\section*{Trapped-charge modulation under pulsed barrier stress}

\subsection*{Premises}

A tunnel barrier is stressed by identical rectangular voltage pulses of one polarity. Each pulse has width $w>0$ and is followed by a gap $d>0$ at zero voltage, so the period is $T=w+d$. The barrier contains electron traps with the following properties.

\begin{enumerate}
\item The traps are identical and independent. Each is empty or holds one electron. The occupancy $f(t)$ is the probability that a trap is filled, and hence the mean filled fraction.
\item During a pulse an empty trap fills with probability $\mathrm{d}t/t_c$ in a time $\mathrm{d}t$, and a filled trap stays filled.
\item During a gap a filled trap empties with probability $\mathrm{d}t/t_e$ in a time $\mathrm{d}t$, and an empty trap stays empty.
\item The times $t_c$ and $t_e$ are positive constants, independent of $f$, $w$, $d$ and the number of pulses applied. No traps are created or removed.
\end{enumerate}

Filling acts on the empty fraction $1-f$ and emptying on the filled fraction $f$, so
\begin{equation}
\frac{\mathrm{d}f}{\mathrm{d}t}=\frac{1-f}{t_c}\quad\text{(pulse)},\qquad
\frac{\mathrm{d}f}{\mathrm{d}t}=-\frac{f}{t_e}\quad\text{(gap)}.
\label{eq:rate}
\end{equation}
The rates are finite, so $f$ is continuous at the pulse edges. Define
\begin{equation}
a=\exp(-w/t_c),\qquad b=\exp(-d/t_e),
\label{eq:ab}
\end{equation}
both strictly between 0 and 1.

\subsection*{One period}

Let $u_n$ be the occupancy at the start of pulse $n$, with $n=0,1,2,\dots$ By \eqref{eq:rate}, $1-f$ decays exponentially during the pulse. At time $t$ after the leading edge,
\begin{equation}
f(t)=1-(1-u_n)\exp(-t/t_c),\qquad 0\le t\le w .
\end{equation}
The pulse therefore ends with occupancy
\begin{equation}
v_n=1-a(1-u_n).
\label{eq:v}
\end{equation}
By continuity the gap starts from $v_n$, and
\begin{equation}
f(t)=v_n\exp[-(t-w)/t_e],\qquad w\le t\le T .
\end{equation}
At $t=T$ the next pulse begins, with $u_{n+1}=bv_n$. Inserting \eqref{eq:v} gives the map for one period:
\begin{equation}
u_{n+1}=b(1-a)+ab\,u_n .
\label{eq:map}
\end{equation}

\subsection*{The periodic state}

A periodic occupancy requires $u_{n+1}=u_n\equiv f_-$. Equation \eqref{eq:map} is linear and $ab\neq1$, so there is a single solution. With its end-of-pulse value $f_+=f_-/b$ it reads
\begin{equation}
f_-=\frac{b(1-a)}{1-ab},\qquad f_+=\frac{1-a}{1-ab}.
\label{eq:fpm}
\end{equation}
Subtract the fixed-point condition from \eqref{eq:map}: $u_{n+1}-f_-=ab\,(u_n-f_-)$. By induction,
\begin{equation}
u_n=f_-+(ab)^n(u_0-f_-).
\end{equation}
Since $ab<1$, every initial occupancy tends to the periodic state. The deviation decays as $\exp(-n/n_*)$, with
\begin{equation}
n_*=\left(\frac{w}{t_c}+\frac{d}{t_e}\right)^{-1}.
\label{eq:nstar}
\end{equation}

The occupancy rises throughout each pulse and falls throughout each gap, so $f_+$ and $f_-$ are its maximum and minimum. The peak-to-peak swing is $\Delta=f_+-f_-=(1-b)f_+$, that is,
\begin{equation}
\boxed{\;\Delta=\frac{(1-a)(1-b)}{1-ab}\;}
\label{eq:swing}
\end{equation}
This holds in the periodic state under premises 1--4, for any positive $w$, $d$, $t_c$ and $t_e$.

The identity $1-ab=(1-a)+(1-b)-(1-a)(1-b)$ separates filling from emptying:
\begin{equation}
\frac{1}{\Delta}=\frac{1}{1-a}+\frac{1}{1-b}-1 .
\label{eq:recip}
\end{equation}
Each fraction on the right exceeds 1. Hence $\Delta<1-a$ and $\Delta<1-b$: the less complete of the two processes bounds the swing.

The time average $\bar f$ follows from \eqref{eq:rate}. In a pulse $f=1-t_c\,\mathrm{d}f/\mathrm{d}t$, which integrates to $w-t_c\Delta$. In a gap $f=-t_e\,\mathrm{d}f/\mathrm{d}t$, which integrates to $t_e\Delta$. Adding and dividing by the period,
\begin{equation}
\bar f=\frac{w+(t_e-t_c)\Delta}{w+d}.
\label{eq:mean}
\end{equation}

\subsection*{Dependence on the gap}

Hold $w$ fixed, so that $a$ is fixed. Differentiating \eqref{eq:fpm},
\begin{equation}
\frac{\partial f_+}{\partial b}=\frac{a(1-a)}{(1-ab)^2},\qquad
\frac{\partial f_-}{\partial b}=\frac{1-a}{(1-ab)^2}.
\end{equation}
Both are positive, while $\partial b/\partial d=-b/t_e$ is negative. A longer gap thus lowers both extremes, and it lowers the minimum faster than the maximum by the factor $1/a$. Taking the difference and applying the chain rule,
\begin{equation}
\frac{\partial\Delta}{\partial d}=\frac{b}{t_e}\,\frac{(1-a)^2}{(1-ab)^2}>0 .
\label{eq:mono}
\end{equation}
At fixed pulse width the swing rises strictly with gap length, and it has no maximum at any finite gap. A second differentiation gives
\begin{equation}
\frac{\partial^2\Delta}{\partial d^2}=-\frac{b}{t_e^2}\,\frac{(1-a)^2(1+ab)}{(1-ab)^3}<0 ,
\end{equation}
so the rise is concave.

For $d\to0$, $b\to1$: the swing vanishes and the slope \eqref{eq:mono} tends to $1/t_e$. For $d\to\infty$, $b\to0$: each pulse starts with empty traps. The two limits are
\begin{equation}
\Delta=\frac{d}{t_e}+O(d^2)\quad(d\to0),\qquad
\Delta\to\Delta_\infty=1-a\quad(d\to\infty).
\label{eq:limits}
\end{equation}
The emptying time sets the initial slope, and the filling time sets the plateau. Half the plateau is reached when $2(1-b)=1-ab$, that is, at $b=1/(2-a)$ or
\begin{equation}
d_{1/2}=t_e\ln(2-a).
\label{eq:half}
\end{equation}

The condition of fixed $w$ is needed. If the period $T$ is fixed instead, $\Delta$ vanishes both for $d\to0$ (where $b\to1$) and for $d\to T$ (where $a\to1$). It is positive in between, so it is then not monotonic in $d$.

\subsection*{Incomplete filling and emptying}

Relax premises 2 and 3 by allowing constant capture and emission rates $k_c$ and $k_e$ to act together during the pulse:
\begin{equation}
\frac{\mathrm{d}f}{\mathrm{d}t}=k_c(1-f)-k_ef=\frac{f_{\mathrm{on}}-f}{t_c},\qquad
t_c=\frac{1}{k_c+k_e},\qquad f_{\mathrm{on}}=k_ct_c .
\end{equation}
A second pair of rates in the gap defines $t_e$ and a target occupancy $f_{\mathrm{off}}$ in the same way. For $f_{\mathrm{on}}\ne f_{\mathrm{off}}$, the variable $(f-f_{\mathrm{off}})/(f_{\mathrm{on}}-f_{\mathrm{off}})$ obeys \eqref{eq:rate}. The swing becomes $|f_{\mathrm{on}}-f_{\mathrm{off}}|\,\Delta$. The prefactor does not depend on $d$, so the monotonic rise is preserved. Below, $f_{\mathrm{on}}=1$ and $f_{\mathrm{off}}=0$, as in premises 2 and 3.

\subsection*{Field modulation in the barrier}

Take a planar barrier $0<z<L$ whose polarisation follows the field instantly, with relative permittivity $\varepsilon_r$. The electrodes are ideal conductors, at potential $V(t)$ for $z=0$ and at zero for $z=L$. The traps are neutral when empty and form a uniform sheet of areal density $N$ at $z=z_0$. The sheet charge is $-qNf$, with $q$ the elementary charge.

Let $E_<$ and $E_>$ be the $z$ components of the field for $z<z_0$ and $z>z_0$. Gauss's law (SI units) and the imposed voltage require
\begin{equation}
\varepsilon_r\varepsilon_0(E_>-E_<)=-qNf,\qquad E_<z_0+E_>(L-z_0)=V .
\end{equation}
Solving,
\begin{equation}
E_<=\frac{V}{L}+\frac{qNf}{\varepsilon_r\varepsilon_0}\,\frac{L-z_0}{L},\qquad
E_>=\frac{V}{L}-\frac{qNf}{\varepsilon_r\varepsilon_0}\,\frac{z_0}{L}.
\end{equation}
The trap-induced part of each field is proportional to $f$. For $z<z_0$ its peak-to-peak swing is
\begin{equation}
\delta E=E_0\,\Delta,\qquad E_0=\frac{qN}{\varepsilon_r\varepsilon_0}\,\frac{L-z_0}{L}.
\label{eq:field}
\end{equation}
For $z>z_0$, replace $L-z_0$ by $z_0$. By \eqref{eq:mono}, both field swings rise with the gap at fixed $w$.

\subsection*{Two barriers with different trap times}

Apply the same pulse train to barriers 1 and 2, with $t_{e1}<t_{e2}$. Subtracting \eqref{eq:recip} for the two,
\begin{equation}
\frac{1}{\Delta_2}-\frac{1}{\Delta_1}=G(d)-K,
\label{eq:compare}
\end{equation}
where
\begin{equation}
G(d)=\frac{1}{1-b_2}-\frac{1}{1-b_1},\qquad K=\frac{1}{1-a_1}-\frac{1}{1-a_2}.
\end{equation}
The constant $K$ does not depend on $d$. The function $G$ diverges as $(t_{e2}-t_{e1})/d$ for $d\to0$ and tends to zero for $d\to\infty$. With $y_i=d/(2t_{ei})$,
\begin{equation}
\frac{\mathrm{d}G}{\mathrm{d}d}=-\frac{1}{2d}\left(\frac{y_2}{\sinh^2y_2}-\frac{y_1}{\sinh^2y_1}\right).
\end{equation}
The function $y/\sinh^2y$ has derivative $(\sinh y-2y\cosh y)/\sinh^3y$, which is negative for $y>0$ because $\tanh y<y$. Since $y_2<y_1$, the bracket is positive. So $G$ falls strictly from infinity to zero, and two cases follow.

\begin{itemize}
\item If $t_{c1}\le t_{c2}$, then $K\le0$, and barrier 1 has the larger swing at every gap.
\item If $t_{c1}>t_{c2}$, then $K>0$, and $G(d_\times)=K$ has a single root. Barrier 1 has the larger swing for $d<d_\times$, and barrier 2 for $d>d_\times$.
\end{itemize}

\subsection*{Illustration: sputtered MgO and oxidised Mg}

Let model barrier 1 stand for radio-frequency sputtered MgO, with assumed times $t_{c1}=100$~ns and $t_{e1}=50$~ns. Let model barrier 2 stand for oxidised Mg, with assumed times $t_{c2}=20$~ns and $t_{e2}=500$~ns. For both, assume $L=1$~nm, $z_0=0.5$~nm and $N=0.01$~nm$^{-2}$. The results below belong to these two models and do not rank the two preparation methods.

Both barriers are assigned the room-temperature static permittivity of bulk MgO, $\varepsilon_r=9.8$ (compiled value, Hong 2013). Equation \eqref{eq:field} then gives $E_0=9.23$~mV/nm.

For pulses of width $w=20$~ns, \eqref{eq:ab} gives $a_1=0.819$ and $a_2=0.368$. Equations \eqref{eq:swing}, \eqref{eq:mean} and \eqref{eq:field} yield the following values.

\begin{center}
\begin{tabular}{rcccccc}
\hline
$d$ (ns) & $\Delta_1$ & $\Delta_2$ & $\bar f_1$ & $\bar f_2$ & $\delta E_1$ (mV/nm) & $\delta E_2$ (mV/nm)\\
\hline
10 & 0.100 & 0.020 & 0.501 & 0.980 & 0.92 & 0.18\\
50 & 0.164 & 0.090 & 0.169 & 0.904 & 1.51 & 0.83\\
200 & 0.181 & 0.277 & 0.050 & 0.694 & 1.67 & 2.55\\
1000 & 0.181 & 0.575 & 0.011 & 0.290 & 1.67 & 5.31\\
\hline
\end{tabular}
\end{center}

At the shortest listed gap, \eqref{eq:nstar} gives $n_*=2.5$ for barrier 1 and $n_*=0.98$ for barrier 2; longer gaps reduce both. At this gap barrier 2 holds more charge on average but has the smaller swing.

By \eqref{eq:limits} the plateaus are $\Delta_\infty=0.181$ for barrier 1 and $0.632$ for barrier 2. By \eqref{eq:half}, half of each is reached at $d_{1/2}=8.33$~ns and $245$~ns, respectively.

Since $t_{e1}<t_{e2}$ and $t_{c1}>t_{c2}$, the two rising curves cross once. Solving $G(d_\times)=K$ in \eqref{eq:compare} gives $d_\times=110$~ns, where both barriers have $\Delta=0.177$ and $\delta E=1.64$~mV/nm. Below this gap the sputtered-MgO model has the larger modulation, by a factor tending to $t_{e2}/t_{e1}=10$ as $d\to0$. Above it the oxidised-Mg model has the larger modulation, by a factor tending to $(1-a_2)/(1-a_1)=3.49$ as $d\to\infty$.

The single crossing that follows from \eqref{eq:compare} appears when the swing \eqref{eq:swing} of both model barriers is plotted against the gap, here on a logarithmic axis at fixed $w=20$~ns. Barrier 1 empties faster and rises first, but its slow filling limits it to the plateau $1-a_1=0.181$. Barrier 2 rises later, overtakes it at $d_\times=110$~ns and approaches the higher plateau $1-a_2=0.632$.

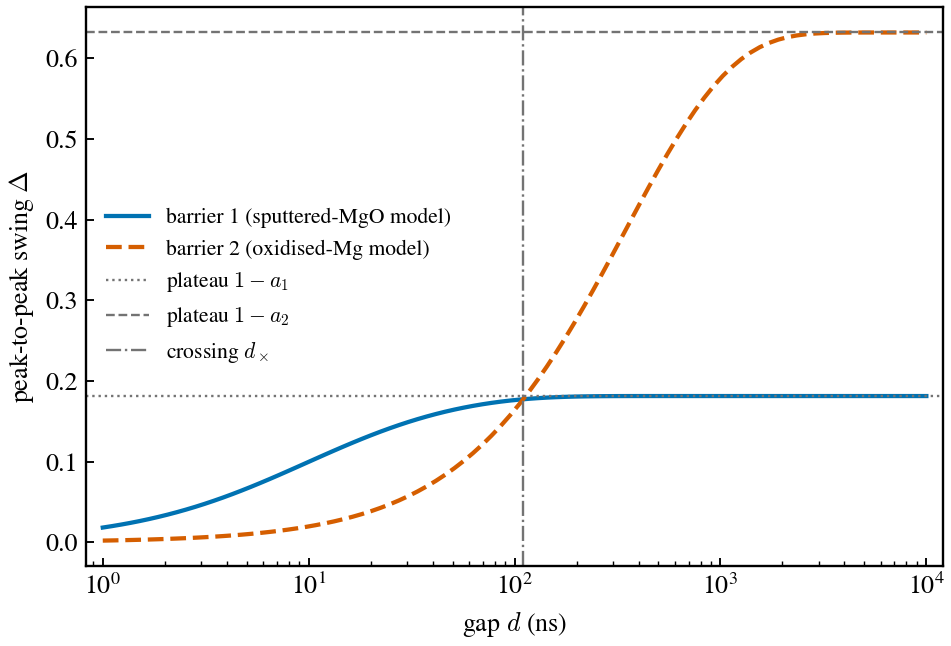

